PISTON MODE OF A FRAMED TRANSDUCER: A TWO-FUNCTION MODEL

1. Premises

A surface-acoustic-wave transducer with slow aperture edges, on a substrate such as 128° LiNbO₃, is represented by a lossless scalar model. Its parameters are assumed, and the results are the model's.

The wave runs across the fingers with fixed wavelength Λ. The coordinate x runs along the fingers, u(x) is the real amplitude at angular frequency ω, and a prime means d/dx. In a uniform strip a wave of transverse wavenumber k obeys ω² = ω_c² + a k². The cutoff ω_c is the frequency at k = 0. The coefficient a is taken positive in every strip.

The aperture is symmetric about x = 0. With s = x − L, the half x ≥ 0 has three strips:

active region, 0 ≤ x ≤ L: coefficient a_a, cutoff ω_a
frame, 0 ≤ s ≤ w: coefficient a_f, cutoff ω_f
outside, s ≥ w, unbounded: coefficient a_o, cutoff ω_o

The frame is slow and the outside fast: ω_f < ω_a < ω_o. Define

Δ_f = ω_a² − ω_f²,  Δ_o = ω_o² − ω_a²,  ε = ω² − ω_a².

The amplitude obeys

−(a u′)′ + V u = ε u,   (1)

with V = 0 in the active region, −Δ_f in the frame and +Δ_o outside. Both u and the flux a u′ are continuous at each boundary. A guided mode decays outside, which needs ε < Δ_o. We treat even modes, so u′(0) = 0 and integrals run over x ≥ 0.

A piston mode is a guided mode with u constant and nonzero in the active region. A constant in (1) gives ε = 0, so such a mode vibrates at the active cutoff. At ε = 0 the frame wavenumber and the outside decay constant are

b_f = √(Δ_f/a_f),  q_o = √(Δ_o/a_o).   (2)

The task is to find the frame width w that gives a piston mode.

2. Two basis functions

Define the forms

H[u₁,u₂] = ∫ (a u₁′u₂′ + V u₁u₂) dx,  S[u₁,u₂] = ∫ u₁u₂ dx.

By the Rayleigh–Ritz principle, the modes of (1) are the stationary points of H[u,u]/S[u,u] among continuous functions with finite integrals. Flux continuity follows from stationarity, so a basis function may have a kink.

One basis function has a fixed profile and cannot pass from flat to bowed. Two are the fewest that can. To build them, introduce the angles

tan θ = a_o q_o/(a_f b_f), 0 < θ < π/2,  δ = θ − b_f w.   (3)

Take widths with 0 ≤ b_f w < θ + π/2, so that cos δ > 0.

The first function is flat in the active region:

φ = 1 for 0 ≤ x ≤ L,
φ = cos(δ + b_f s)/cos δ in the frame,
φ = (cos θ/cos δ) exp[−q_o(s − w)] outside.

It is continuous and solves (1) with ε = 0 inside each strip. At s = w its flux is −a_f b_f sin θ/cos δ on the frame side and −a_o q_o cos θ/cos δ on the outer side. These are equal by (3). At x = L its flux jumps from 0 to −a_f b_f tan δ.

The second function bows the active region:

χ = 1 − x²/L² for 0 ≤ x ≤ L,  χ = 0 beyond.

The model is u = c₁φ + c₂χ. Then u(L) = c₁ and u(0) = c₁ + c₂. Define the bow

B = c₂/c₁ = u(0)/u(L) − 1.

A flat mode has B = 0.

3. Matrix elements

For H[φ,φ] the active region gives nothing, since φ′ and V vanish there. With Δ_f = a_f b_f², the frame gives

(a_f b_f²/cos²δ) ∫ [sin²(δ + b_f s) − cos²(δ + b_f s)] ds = −a_f b_f (sin 2θ − sin 2δ)/(2 cos²δ),

where s runs from 0 to w. With Δ_o = a_o q_o² and (3), the outside gives

a_o q_o cos²θ/cos²δ = a_f b_f sin 2θ/(2 cos²δ).

The terms in sin 2θ cancel in the sum, which leaves the edge stiffness

G₀ = H[φ,φ] = a_f b_f tan δ.   (4)

The norm is S[φ,φ] = L + ℓ. Frame and outside supply the positive length

ℓ = [w/2 + (sin 2θ − sin 2δ)/(4b_f) + cos²θ/(2q_o)]/cos²δ.   (5)

The remaining elements are integrals over the active region:

H[φ,χ] = 0,  H[χ,χ] = 4a_a/(3L),  S[φ,χ] = 2L/3,  S[χ,χ] = 8L/15.

The first is zero because φ′ = 0 and V = 0 wherever χ is nonzero.

Use the pure numbers

t = εL²/a_a,  g = G₀L/a_a,  n = 1 + ℓ/L > 1.

Stationarity with respect to c₁ and c₂ gives

(g − nt) c₁ − (2t/3) c₂ = 0,
−(2t/3) c₁ + (4/3 − 8t/15) c₂ = 0.   (6)

4. Closed-form solution

Set the determinant of (6) to zero and multiply by 45/4:

(g − nt)(15 − 6t) − 5t² = 0,   (7)

that is, (6n − 5)t² − (15n + 6g)t + 15g = 0. The roots are

t± = {15n + 6g ± √[(15n + 6g)² − 60g(6n − 5)]}/[2(6n − 5)].   (8)

The leading coefficient 6n − 5 is positive, and the left side of (7) is negative at t = 5/2. Hence both roots are real and t₋ < 5/2 < t₊. Their product is 15g/(6n − 5), so t₋ has the sign of g.

The second row of (6) gives the bow of the lower mode:

B = 5t₋/(10 − 4t₋).   (9)

The denominator is positive. So B, t₋, g and δ share one sign, and there are three cases.

Narrow frame, δ > 0: the mode lies above the active cutoff, and u(0)/u(L) > 1.
Wide frame, δ < 0: the mode lies below the active cutoff, and u(0)/u(L) < 1.
Matched frame, δ = 0: t₋ = 0 and c₂ = 0. The mode is φ itself, flat and at the cutoff.

By (3), δ = 0 means tan(b_f w) = tan θ, or

a_f b_f tan(b_f w) = a_o q_o.   (10)

This is the border-frame condition. Within the range of widths taken it has the single solution

w₀ = θ/b_f = (1/b_f) arctan[a_o q_o/(a_f b_f)].   (11)

Neither L nor a_a appears, so one frame width serves every aperture. At w₀ the upper root is t₊ = 15n/(6n − 5).

5. The general statement

Now solve (1) with no restriction to a basis, at ε = 0 and for any w.

In the active region u″ = 0 and u′(0) = 0, so u is constant; take u = 1. The frame solution starts with value 1 and zero flux, so u = cos(b_f s). Outside, u = A exp[−q_o(s − w)]. Continuity of u and of a u′ at s = w requires

A = cos(b_f w),  a_o q_o A = a_f b_f sin(b_f w).

If cos(b_f w) were zero, the first equation would give A = 0 and the second A ≠ 0. We may therefore divide, and (10) results. Conversely, when (10) holds these three pieces join into a guided mode.

Statement: under the premises of section 1, the active region vibrates uniformly at its cutoff if and only if a_f b_f tan(b_f w) = a_o q_o.

The solutions are w = (θ + mπ)/b_f with m = 0, 1, 2, … The mode on branch m has m zeros in each frame. For m = 0 it has none, so by Sturm's oscillation theorem it is the lowest mode. This branch is (11). The two-function model finds it without error because at δ = 0 the kink of φ vanishes and φ solves (1).

Two limits follow from (11). As a_o q_o/(a_f b_f) → ∞, w₀ approaches π/(2b_f), a quarter of the transverse wavelength in the frame. As this ratio tends to zero, tan θ may be replaced by θ, and the condition becomes Δ_f w₀ = a_o q_o.

6. Model and full equation away from the condition

For −Δ_f < ε < Δ_o put

b = √[(Δ_f + ε)/a_f],  q = √[(Δ_o − ε)/a_o].

Let ψ be the decaying solution of (1) on x ≥ L with ψ(L) = 1. It has the form of φ with b and q in place of b_f and q_o. Its flux at x = L is −G(ε), where

G(ε) = a_f b tan{arctan[a_o q/(a_f b)] − b w},  G(0) = G₀.

In the active region u is proportional to cos(√t x/L). Matching a u′/u at x = L, for modes with u(L) ≠ 0, gives the full equation

√t tan √t = (L/a_a) G(ε),  u(0)/u(L) = 1/cos √t.   (12)

For t < 0, read √t tan √t as −√(−t) tanh √(−t) and cos √t as cosh √(−t).

The model equation (7) can be rearranged into the same pattern:

t(15 − t)/(15 − 6t) = (L/a_a)(G₀ − ℓε).   (13)

Left sides. The two series are

√t tan √t = t + t²/3 + 2t³/15 + 17t⁴/315 + …,
t(15 − t)/(15 − 6t) = t + t²/3 + 2t³/15 + 4t⁴/75 + …

They first differ in the coefficient of t⁴.

Right sides. Multiply the equation for ψ by φ and the equation for φ by ψ. Subtract, and integrate from L to infinity. The boundary terms at x = L leave

G(ε) − G₀ = −ε ∫ φψ dx, taken over x ≥ L.

As ε → 0 the integral tends to ℓ. So G₀ − ℓε is the tangent to G(ε) at the cutoff.

Profiles. The full bow is t/2 + 5t²/24 + …, while (9) gives t/2 + t²/5 + … At equal t they first differ by t²/120.

The model therefore shares with (1) both the piston width and the first-order response to a width error. By the min–max theorem, t₋ and t₊ are also upper bounds on the first and second even guided modes of (1).

7. Numbers

In each strip write ω_c = 2πv/Λ and a = γv², with v the velocity across the fingers and γ a pure number. The assumed parameters are:

wavelength Λ = 4 µm, active half-width L = 20 µm
active region: v = 3800 m/s, γ = 1
frame: v = 3720 m/s, γ = 0.9
outside: v = 3900 m/s, γ = 1.2

With f = ω/(2π), the cutoffs are f_f = 930.0 MHz, f_a = 950.0 MHz and f_o = 975.0 MHz. Equations (2), (3) and (11) give

b_f = 0.345 µm⁻¹,  q_o = 0.323 µm⁻¹,
a_f b_f = 4.30 × 10¹² m/s²,  a_o q_o = 5.89 × 10¹² m/s²,
θ = 0.940 rad,  w₀ = 2.72 µm = 0.681 Λ.

At this width (5) gives ℓ₀ = 2.59 µm. Across the frame the amplitude falls from 1 to cos θ = 0.590. Outside it decays over the length 1/q_o = 3.10 µm.

The weights a_f and a_o in (10) come from flux continuity. Dropping them, as in tan(b_f w) = q_o/b_f, would give 2.18 µm, which is 20 % too narrow.

The model at six widths, from (3), (4), (5) and (8):

w/w₀ | δ (rad) | g | n | t₋
0 | 0.940 | 8.156 | 1.077 | 1.966
0.8 | 0.188 | 1.133 | 1.106 | 0.768
0.95 | 0.047 | 0.280 | 1.123 | 0.232
1 | 0 | 0 | 1.130 | 0
1.05 | -0.047 | -0.280 | 1.137 | -0.265
1.2 | -0.188 | -1.133 | 1.162 | -1.290

The frequency follows from ω² = ω_a² + a_a t/L². In the next table "model" uses (8) and (9), and "full" uses the lowest root of (12), found numerically.

w/w₀ | f − f_a, model (kHz) | f − f_a, full (kHz) | u(0)/u(L), model | u(0)/u(L), full
0 | 945.9 | 940.0 | 5.606 | 5.812
0.8 | 369.5 | 369.2 | 1.554 | 1.562
0.95 | 111.6 | 111.6 | 1.128 | 1.128
1 | 0 | 0 | 1 | 1
1.05 | -127.6 | -127.6 | 0.880 | 0.881
1.2 | -621.0 | -623.7 | 0.575 | 0.581

Both calculations pass through the flat profile at w₀. In each other row the model frequency lies above the full one, as the bound requires, and the two shifts agree within 1 %.

The three cases of section 4 appear in the model profile u = c₁φ + c₂χ, plotted as u(x)/u(L) for w/w₀ = 0.8, 1 and 1.2 with L = 20 µm and the strip parameters above. The narrow frame bows the active region up to 1.554 at the centre, and the wide frame lets it sag to 0.575. With the matched frame the amplitude is flat up to x = L, falls to 0.590 across the frame and decays exponentially outside.

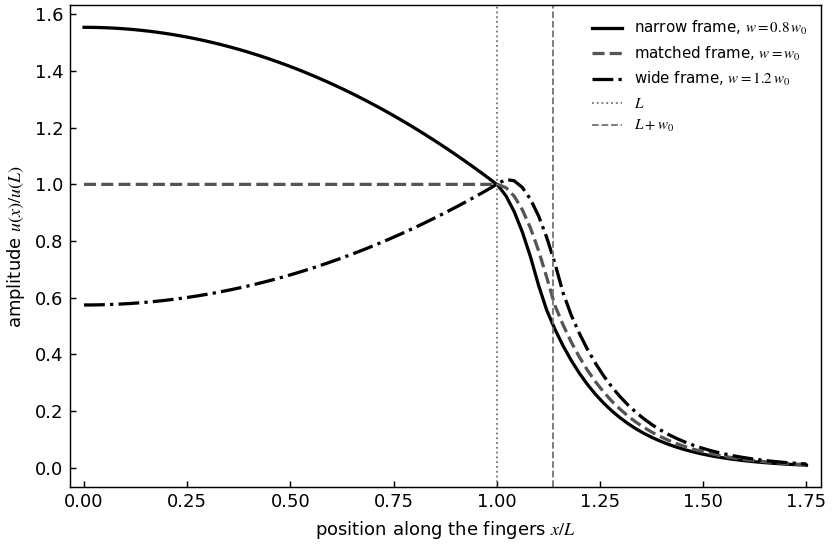

At w₀ the upper root is t₊ = 9.53, or f − f_a = 4.58 MHz. The second even root of (12) is t = 7.68, or 3.69 MHz, below this bound.

8. Tolerance on the frame width

By (3) and (11), δ = −b_f(w − w₀). To first order in w − w₀, equation (4) gives G₀ = −Δ_f(w − w₀), equation (7) gives t₋ = g/n, and (9) gives B = t₋/2. Hence

ε = −Δ_f (w − w₀)/(L + ℓ₀),
B = −Δ_f L² (w − w₀)/[2a_a(L + ℓ₀)].   (14)

By section 6 these first-order results hold for the full equation too. Since f − f_a = ε/(4πω_a) to the same order, the mode of section 7 falls by 0.876 kHz for each nanometre of added frame width.

To first order, keeping |B| below a chosen limit B_max requires

|w − w₀| < 2a_a(L + ℓ₀) B_max/(Δ_f L²).

For B_max = 0.05 the allowed error is 54.9 nm, or 2.0 % of w₀. Doubling L leaves w₀ unchanged and cuts the allowed error to 25.9 nm.